# Appendix: The projected Sternheimer equation, its solvability and its conditioning

**Conventions.** The Kohn–Sham Hamiltonian $H$ is a Hermitian matrix in a finite orthonormal basis, with orthonormal eigenvectors and eigenvalues $\varepsilon_i$. Norm-conserving pseudopotentials are assumed, so no overlap matrix enters. The occupied (valence) states, semicore states included, carry indices $v,w$; the empty (conduction) states carry the index $c$. The projectors are

$$P_v=\sum_w|\psi_w\rangle\langle\psi_w| ,\qquad P_c=1-P_v .$$

The lowest and highest occupied energies are $\varepsilon_{\rm bot}$ and $\varepsilon_{\rm top}$, and the lowest and highest empty energies are $\varepsilon_{\rm cb}$ and $\varepsilon_{\max}$. Four energies follow:

- the gap $E_g=\varepsilon_{\rm cb}-\varepsilon_{\rm top}>0$,
- the occupied width $W=\varepsilon_{\rm top}-\varepsilon_{\rm bot}$,
- the upper span $\Lambda=\varepsilon_{\max}-\varepsilon_{\rm top}$,
- the depth $\delta_v=\varepsilon_{\rm top}-\varepsilon_v$ of an occupied state, with $0\le\delta_v\le W$.

The perturbed Hamiltonian is $H+tV^{(1)}$ with real $t$ and Hermitian $V^{(1)}$. In a self-consistent calculation $V^{(1)}$ contains the current induced Hartree and exchange-correlation potentials; it is held fixed while the linear equation is solved.

## Problem 1. From perturbation theory to a projected equation

Derive the equation for the conduction part $|\Delta\psi_v\rangle=P_c\,|d\psi_v/dt\rangle$ at $t=0$, and show that this part determines the first-order density.

**Solution.** By Rellich's theorem the eigenvectors and eigenvalues of a Hermitian matrix linear in the real parameter $t$ can be chosen differentiable. Differentiating $(H+tV^{(1)}-\varepsilon_v)|\psi_v\rangle=0$ at $t=0$ gives

$$(H-\varepsilon_v)\left|\frac{d\psi_v}{dt}\right\rangle=-\left(V^{(1)}-\frac{d\varepsilon_v}{dt}\right)|\psi_v\rangle .$$

Apply $P_c$. It commutes with $H$ and annihilates $|\psi_v\rangle$, so

$$(H-\varepsilon_v)|\Delta\psi_v\rangle=-P_cV^{(1)}|\psi_v\rangle .$$

For degenerate occupied states Rellich's choice fixes a particular basis of the degenerate level. The last equation is linear in $|\psi_v\rangle$ at fixed $\varepsilon_v$, so it carries over to any other orthonormal basis of that level.

The derivative of the occupied projector is $\sum_v|d\psi_v/dt\rangle\langle\psi_v|$ plus its adjoint. Its matrix element between $\psi_w$ and $\psi_v$ is

$$\langle\psi_w|d\psi_v/dt\rangle+\langle d\psi_w/dt|\psi_v\rangle=\frac{d}{dt}\langle\psi_w|\psi_v\rangle=0 .$$

The valence components cancel, which leaves

$$\frac{dP_v}{dt}=\sum_v\Big(|\Delta\psi_v\rangle\langle\psi_v|+|\psi_v\rangle\langle\Delta\psi_v|\Big).$$

With $f$ electrons per orbital, the diagonal in position space is the first-order density $n^{(1)}(\mathbf r)=2f\,{\rm Re}\sum_v\psi_v^*(\mathbf r)\Delta\psi_v(\mathbf r)$.

## Problem 2. Solvability with a shift

The matrix $H-\varepsilon_v$ is singular because it annihilates $|\psi_v\rangle$. Add $\alpha P_v$ with real $\alpha$ and consider

$$A_v|x\rangle=-P_cV^{(1)}|\psi_v\rangle,\qquad A_v=H+\alpha P_v-\varepsilon_v .$$

Find when the solution is unique, and find the solution. Then express the curvature of $E(t)=\sum_v\varepsilon_v(t)$ through it.

**Solution.** The eigenvectors of $H$ are also eigenvectors of $A_v$:

$$A_v|\psi_w\rangle=(\varepsilon_w-\varepsilon_v+\alpha)|\psi_w\rangle,\qquad A_v|\psi_c\rangle=(\varepsilon_c-\varepsilon_v)|\psi_c\rangle .$$

The conduction eigenvalues are at least $E_g$. The solution is therefore unique if and only if $\alpha\ne\varepsilon_v-\varepsilon_w$ for every occupied $w$. Under this condition, projecting the equation on $\psi_w$ gives $\langle\psi_w|x\rangle=0$, and projecting on $\psi_c$ gives the remaining coefficients:

$$|x\rangle=|\Delta\psi_v\rangle=-\sum_c|\psi_c\rangle\frac{\langle\psi_c|V^{(1)}|\psi_v\rangle}{\varepsilon_c-\varepsilon_v}.$$

The shift has dropped out of the solution.

For the curvature, write $E={\rm Tr}[P_v(H+tV^{(1)})]$. The matrix $dP_v/dt$ connects occupied with empty states, while the Hamiltonian does not, so the trace of their product vanishes. Hence $dE/dt={\rm Tr}[P_vV^{(1)}]$ at every $t$ for which the gap stays open. One more derivative at fixed $V^{(1)}$ gives

$$\frac{d^2E}{dt^2}=2\,{\rm Re}\sum_v\langle\psi_v|V^{(1)}|\Delta\psi_v\rangle=-2\sum_{v,c}\frac{|\langle\psi_c|V^{(1)}|\psi_v\rangle|^2}{\varepsilon_c-\varepsilon_v}\le0 .$$

## Problem 3. Definiteness and condition number

Find the extreme eigenvalues of $A_v$. Which shifts make $A_v$ positive definite for every occupied state, and which of them minimise the condition number $\kappa_v=\lambda_{\max}/\lambda_{\min}$?

**Solution.** Measure all energies from $\varepsilon_{\rm top}$. The smallest eigenvalue in the occupied block is $\varepsilon_{\rm bot}-\varepsilon_v+\alpha=\delta_v+\alpha-W$, and the smallest in the conduction block is $\delta_v+E_g$. The largest ones are $\delta_v+\alpha$ and $\delta_v+\Lambda$. Therefore

$$\lambda_{\min}=\delta_v+\min(E_g,\alpha-W),\qquad \lambda_{\max}=\delta_v+\max(\Lambda,\alpha).$$

The highest occupied state has $\delta_v=0$, so all the $A_v$ are positive definite if and only if $\alpha>W$. Since $\delta_v\ge0$, every $A_v$ obeys $\lambda_{\min}\ge\min(E_g,\alpha-W)$, with equality for the highest occupied state.

For $\alpha>W$ the condition number is

$$\kappa_v=\frac{\delta_v+\max(\Lambda,\alpha)}{\delta_v+\min(E_g,\alpha-W)}\ \ge\ \frac{\delta_v+\Lambda}{\delta_v+E_g}.$$

Equality holds if and only if

$$W+E_g\le\alpha\le\Lambda ,$$

a window that exists when $\Lambda\ge W+E_g$. Inside it the shifted occupied levels lie within the energy range of the conduction states. The same window serves every $v$, because $\delta_v$ has cancelled from its limits.

Adding the same $\delta_v\ge0$ to the numerator and denominator of a ratio that is at least 1 cannot increase it. The highest occupied state thus has the largest condition number, and deep states have smaller ones.

## Problem 4. Conjugate-gradient steps

Let $A$ be positive definite with condition number $\kappa>1$. In exact arithmetic the $k$-th conjugate-gradient iterate minimises the error norm $\|e\|_A=\langle e|A|e\rangle^{1/2}$ over the start vector plus the Krylov space of dimension at most $k$ generated by the initial residual. How many steps suffice to reduce this norm by a factor $\epsilon<1$?

**Solution.** The initial residual is $Ae_0$, so the errors available after $k$ steps are $p(A)e_0$ with polynomials $p$ of degree at most $k$ and $p(0)=1$. Expanding $e_0$ in eigenvectors of $A$ gives

$$\frac{\|e_k\|_A}{\|e_0\|_A}\le\min_{p(0)=1}\ \max_{\lambda_{\min}\le\lambda\le\lambda_{\max}}|p(\lambda)| .$$

Insert the scaled Chebyshev polynomial

$$p(\lambda)=\frac{T_k\!\left(\dfrac{\lambda_{\max}+\lambda_{\min}-2\lambda}{\lambda_{\max}-\lambda_{\min}}\right)}{T_k(\gamma)},\qquad \gamma=\frac{\kappa+1}{\kappa-1}.$$

Its numerator is bounded by 1 on the interval. With $s=\sqrt\kappa$ and $r=(s+1)/(s-1)$ one finds $\gamma=\tfrac12(r+r^{-1})$, hence $T_k(\gamma)=\tfrac12(r^k+r^{-k})>\tfrac12r^k$. The series

$$\ln r=2\left(\frac1s+\frac1{3s^3}+\frac1{5s^5}+\dots\right)>\frac2s$$

then yields

$$\frac{\|e_k\|_A}{\|e_0\|_A}\le\frac1{T_k(\gamma)}<2\,e^{-2k/\sqrt\kappa}.$$

It is therefore sufficient to take

$$k\ge\frac{\sqrt\kappa}{2}\ln\frac2\epsilon .$$

The square root sets the scale and the logarithm carries the requested accuracy. An upper bound on $\kappa$ may replace $\kappa$, since the right-hand side increases with it.

For $k=1$ the bound $1/T_1(\gamma)=(\kappa-1)/(\kappa+1)$ is attained. Take $A={\rm diag}(1,\kappa)$ and $e_0=(\kappa,1)^T$. The residual is $(\kappa,\kappa)^T$, the step length is $2/(1+\kappa)$, and the new error is $\frac{\kappa-1}{\kappa+1}(\kappa,-1)^T$.

## Problem 5. What the shift does during the iteration

The iteration starts from zero. Compare a source $|b\rangle=-P_cV^{(1)}|\psi_v\rangle$ that lies in the conduction space with a contaminated source $|b\rangle+\eta|\psi_w\rangle$, where $w$ is occupied.

**Solution.** For the clean source $P_v|b\rangle=0$, and $H$ preserves the conduction space. Therefore

$$A_v^{\,j}|b\rangle=(H-\varepsilon_v)^j|b\rangle\quad\text{for every } j .$$

In exact arithmetic the Krylov space and the iterates do not depend on $\alpha$. The bound of Problem 4 applies to the restriction of $A_v$ to the conduction space, whose condition number is $(\delta_v+\Lambda)/(\delta_v+E_g)$.

For the contaminated source the solution of the linear equation acquires the extra term

$$\frac{\eta}{\alpha-(\varepsilon_v-\varepsilon_w)}\,|\psi_w\rangle .$$

If $\alpha>W$, its norm is at most $|\eta|/(\alpha-W)$. The full $A_v$ is then positive definite, and the step bound of Problem 4 holds with its condition number $\kappa_v$.

If $\alpha<W-\delta_v$, then $\langle\psi_{\rm bot}|A_v|\psi_{\rm bot}\rangle<0$. The functional $\tfrac12\langle x|A_v|x\rangle-{\rm Re}\langle b|x\rangle$ decreases without limit along $\psi_{\rm bot}$, and the minimisation premise of Problem 4 fails on the full space. A shift above $W$ restores this premise, and a shift in the window of Problem 3 gives the full space the same condition number as the conduction space.

## Problem 6. GaN with Ga 3d semicore states

Apply the results to a plane-wave model of wurtzite GaN in which the Ga 3d states are treated as occupied bands. Its gap is set to the fundamental gap 3.44 eV at 300 K (compiled value, Wing 2021). The other parameters are assumed:

- the lowest occupied state is a Ga 3d state at $W=$ 18 eV below the valence-band top;
- the upper valence bands alone have width $W_{\rm up}=$ 8 eV;
- the kinetic-energy cutoff is $E_{\rm cut}=$ 1100 eV;
- the largest eigenvalue $V_{\max}$ of the potential operator lies $u=V_{\max}-\varepsilon_{\rm top}=$ 10 eV above the valence-band top.

Choose the shift and bound the number of steps for an error reduction $\epsilon=$ 10⁻⁶.

**Solution.** *Crystal momentum.* Take a finite crystal with periodic boundary conditions and let the extremal energies run over all its wavevectors. A perturbation component of wavevector $\mathbf q$ sends $\psi_{v\mathbf k}$ into the block $\mathbf k+\mathbf q$, which $A_v$ leaves invariant. The eigenvalues in this block are a subset of those of the full $A_v$. They thus lie between the $\lambda_{\min}$ and $\lambda_{\max}$ of Problem 3, and for $\alpha>W$ the condition number of the block is at most $\kappa_v$.

*Upper edge.* In the plane-wave basis the kinetic energy is at most $E_{\rm cut}$ and the potential at most $V_{\max}$. Hence

$$\Lambda\le\bar\Lambda=E_{\rm cut}+u ,$$

which is 1110 eV here.

*Shift.* The lower edge of the window is $\alpha=W+E_g=$ 21.4 eV, which lies below $\bar\Lambda$. For the highest occupied state this choice gives

$$\lambda_{\min}=E_g,\qquad \kappa\le\frac{E_{\rm cut}+u}{E_g}.$$

The square root of this bound is 18.0, while $\sqrt{E_{\rm cut}/E_g}$ is 17.9. The gap and the cutoff thus set the scale, and the factor $\tfrac12\ln(2/\epsilon)=$ 7.25 converts it into a number of steps.

The table compares this shift with two others, for the highest occupied state and the full operator. One of them exceeds $W$ by 0.1 eV. The other, $W_{\rm up}+E_g$, is built from the upper valence bands and ignores the 3d states.

| Shift $\alpha$ (eV) | $\lambda_{\min}$ (eV) | Bound on $\kappa$ | Sufficient steps | $1/(\alpha-W)$ (1/eV) |
|---|---|---|---|---|
| 21.4 | 3.44 | 323 | 131 | 0.291 |
| 18.1 | 0.1 | 11100 | 765 | 10 |
| 11.4 | −6.56 | not defined | no bound | −0.152 |

The last column is the factor by which a source component along the lowest 3d state enters the solution. In the second row $A_v$ is positive definite, but the small $\alpha-W$ raises both this factor and the step bound. In the third row $A_v$ is indefinite. By Problem 3 this happens for all occupied states with $\delta_v<W-\alpha$, that is, within 6.56 eV of the valence-band top.

*The 3d states themselves.* For the lowest 3d state $\delta_v=W$. With $\alpha=W+E_g$,

$$\lambda_{\min}\ge W+E_g,\qquad \kappa\le\frac{W+\bar\Lambda}{W+E_g},$$

so $\kappa$ is at most 52.6 and 53 steps suffice, compared with 131 for the valence-band top. In this model the 3d states raise the required shift through $W$, while their own Sternheimer equations have the smaller step bound.

The plot below shows the bound on $\kappa$ against $\alpha-W$ for the highest occupied state and the lowest 3d state, with $W=$ 18 eV, $E_g=$ 3.44 eV and $\bar\Lambda=$ 1110 eV held fixed. Both curves are flat and lowest between the marked shifts $W+E_g$ and $\bar\Lambda$, and both rise beyond $\bar\Lambda$. Towards $\alpha=W$ the bound grows steeply for the highest occupied state but only slightly for the lowest 3d state.

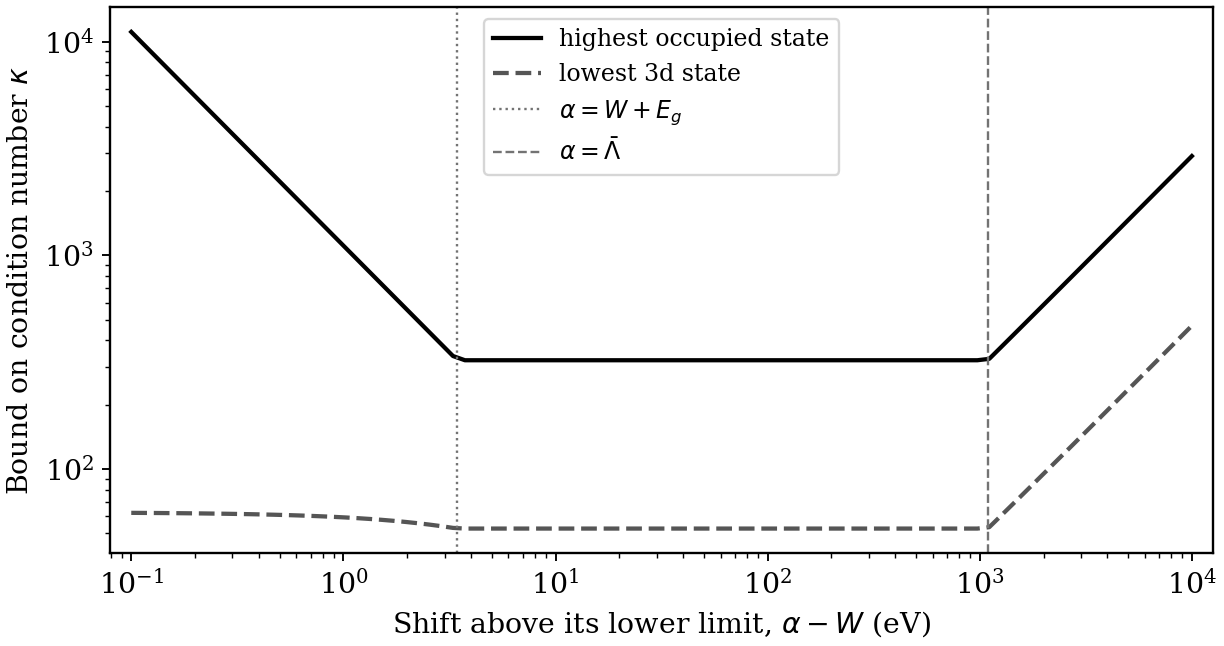

*Result.* For $W+E_g\le\alpha\le\bar\Lambda$, the equation

$$(H+\alpha P_v-\varepsilon_v)|\Delta\psi_v\rangle=-P_cV^{(1)}|\psi_v\rangle$$

has the conduction-state sum as its unique solution, its operator is positive definite with lowest eigenvalue at least $E_g$, and unpreconditioned conjugate gradients reach the relative error $\epsilon$ in the $A_v$-norm, in exact arithmetic, after at most

$$\left\lceil\frac12\sqrt{\frac{E_{\rm cut}+u}{E_g}}\;\ln\frac2\epsilon\right\rceil$$

steps for every occupied state.